# Office hours: how high does an ultrathin film look?

**Student:** A film of thickness $d$ ends a distance $d$ above the bare substrate beside it. An optical profiler measures height, so it should report $d$.

**Lecturer:** It measures a reflection phase and converts it to a height. For a film of real index $n_f$ on a thick substrate of complex index $n_s$, in air at normal incidence, the reported step to first order in $d$ is

$$h=d\,\mathrm{Re}\,\frac{n_f^2-1}{n_s^2-1}.$$

The smallest model that shows this has one polarizable sheet on one interface.

**Student:** Fix the signs first, or I can't tell a step from a pit.

**Lecturer:** The field is $E(z)e^{-i\omega t}$, with $z$ pointing down into the substrate, whose bare surface is at $z=0$. All media are nonmagnetic, $k=2\pi/\lambda$, and an absorbing index has a positive imaginary part. In the air

$$E=e^{ikz}+r\,e^{-ikz}.$$

Continuity of $E$ and $E'$ at the bare surface gives $r_0=(1-n_s)/(1+n_s)$. If the same substrate is raised by $h$, its surface lies at $z=-h$, and the coefficient becomes $r_0e^{-2ikh}$. The profiler reads every phase change as such a rise:

$$h=-\frac{1}{2k}\arg\frac{r}{r_0},$$

with the argument followed continuously from zero at $d=0$.

## The one-sheet model

**Student:** And the film?

**Lecturer:** Relative to air, it adds $n_f^2-1$ to the permittivity over a thickness $d$. Put all of that into a sheet at $z=0$, with strength $g=(n_f^2-1)d$. The wave equation $E''+k^2n^2E=0$ then makes the slope jump:

$$E'(0^+)-E'(0^-)=-k^2g\,E(0).$$

Here $E(0)=1+r$, $E'(0^-)=ik(1-r)$ and $E'(0^+)=ikn_s(1+r)$. With $s=kg$, the jump condition reads

$$1-r=(n_s-is)(1+r),\qquad r=\frac{1-n_s+is}{1+n_s-is}.$$

Dividing by $r_0$ gives the closed form

$$\frac{r}{r_0}=\frac{1-is/(n_s-1)}{1-is/(n_s+1)}.$$

**Student:** That isn't your formula yet.

**Lecturer:** Take the logarithm to first order in $s$:

$$\ln\frac{r}{r_0}=-is\left(\frac1{n_s-1}-\frac1{n_s+1}\right)+O(s^2)=-\frac{2is}{n_s^2-1}+O(s^2).$$

The argument is the imaginary part of this logarithm, so $h=g\,\mathrm{Re}[1/(n_s^2-1)]$. Inserting $g$ gives the stated result. The sheet reproduces its slope at $d=0$ exactly.

For a real $n_s>1$, the full sheet height is

$$h=\frac1{2k}\left[\arctan\frac{s}{n_s-1}-\arctan\frac{s}{n_s+1}\right].$$

Both arctangents are odd in $s$, so the first correction to the linear rule is cubic.

## A real slab instead of a sheet

**Student:** You squeezed the film to zero thickness. The actual film has a top surface at $z=-d$, and you may have lost a term of order $d$.

**Lecturer:** Then solve the slab. Let $\beta=kn_fd$. Inside the film, up to a common factor,

$$E=\cos(kn_fz)+i\frac{n_s}{n_f}\sin(kn_fz),$$

which matches the substrate wave in value and slope at $z=0$. At the top surface, define

$$Y=\frac{E'}{ikE}=\frac{n_s\cos\beta-in_f\sin\beta}{\cos\beta-i(n_s/n_f)\sin\beta}.$$

Matching to the air at $z=-d$ gives

$$r=e^{-2ikd}\,\frac{1-Y}{1+Y}.$$

For small $d$, $Y=n_s+ikd(n_s^2-n_f^2)+O(d^2)$. The derivative of $\ln[(1-Y)/(1+Y)]$ with respect to $Y$ is $2/(Y^2-1)$. Therefore

$$\ln\frac{r}{r_0}=2ikd\left[\frac{n_s^2-n_f^2}{n_s^2-1}-1\right]+O(d^2)=-2ikd\,\frac{n_f^2-1}{n_s^2-1}+O(d^2).$$

This is the sheet's first-order term. The displaced top surface supplies the $-1$ in the bracket, so nothing of order $d$ was lost.

**Student:** What if the film has the same index as the substrate?

**Lecturer:** For a common real index other than 1, the ratio is 1 and $h=d$, as a raised substrate must give. For $n_f=1$ the film is air and $h=0$.

## Numbers

**Student:** Give me a gate oxide.

**Lecturer:** Take a model oxide 3 nm thick, viewed at 532 nm, with an assumed index $n_f=2.1$. Its model semiconductor substrate has an assumed index $n_s=4.1+0.05i$. The heights belong to this model.

| Calculation | Apparent height (nm) |
|---|---|
| Linear rule | 0.6467 |
| Sheet, closed form | 0.6469 |
| Slab, closed form | 0.6448 |

The sheet strength is $s=0.121$. Both closed forms agree with the linear rule to within two percent. The factor multiplying the true thickness is 0.216.

**Student:** I still object. Light travels more slowly in the oxide, so the return trip takes longer and the film should look like a pit.

**Lecturer:** Your picture counts one trip to the substrate and back. The extra phase is $2k(n_f-1)d$, which the profiler would convert to $-(n_f-1)d$, or −3.30 nm here. But the top surface also reflects, and light bounces repeatedly inside the film. The slab solution contains all these waves because it satisfies the boundary conditions at both surfaces. Their sum gives a positive step for this model.

**Student:** So a transparent film can never look like a pit?

**Lecturer:** It can. Write $n_s=n+i\kappa$. Since $\mathrm{Re}(1/w)=\mathrm{Re}(w)/|w|^2$, the linear height for $n_f>1$ has the sign of $n^2-\kappa^2-1$. Put the same film on a model metal with an assumed index $0.8+3.2i$. The linear rule gives −0.783 nm, and the slab gives −0.914 nm. Both are negative.

**Student:** Those two don't match as well as before.

**Lecturer:** The rule is the first-order term, so test it by thinning the film. The ratio of slab height to linear height is 1.17 at the full thickness and 1.02 at one tenth of it. The ratio moves toward 1, as the vanishing $O(d^2)$ remainder requires.

The slab height is compared with the linear rule as the film thickness $d$ varies, on the semiconductor with $n_s=4.1+0.05i$ and on the metal with $n_s=0.8+3.2i$. The wavelength is held at 532 nm and the film index at $n_f=2.1$. On the semiconductor the two curves nearly coincide, while on the metal the slab gives an increasingly deeper pit than the linear rule as the film thickens.

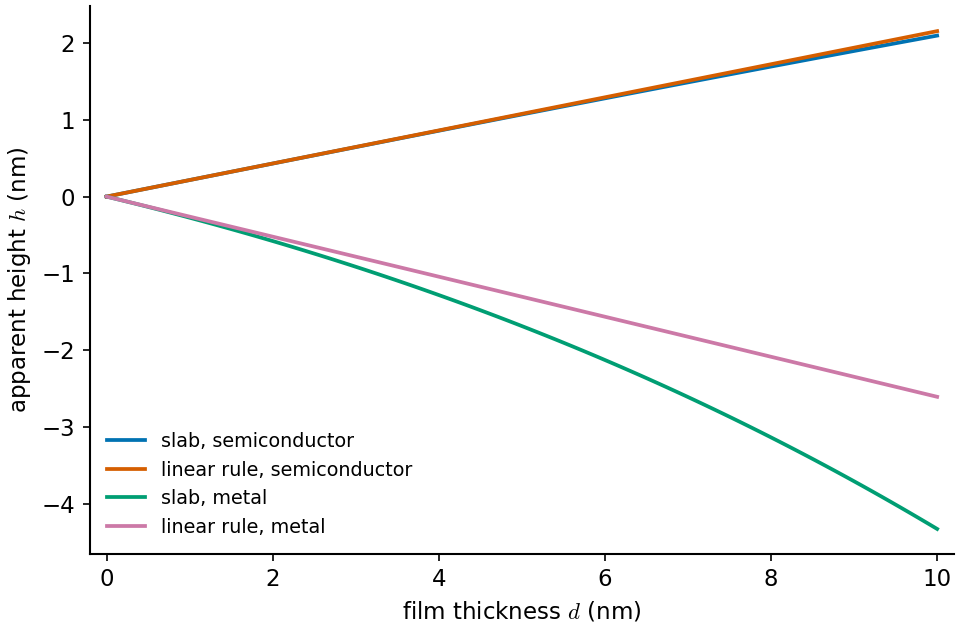

**Student:** Then how do I get the thickness from a measured step?

**Lecturer:** In the linear range, with both indices known and a nonzero real part, divide by the same factor:

$$d=\frac{h}{\mathrm{Re}\left[(n_f^2-1)/(n_s^2-1)\right]}.$$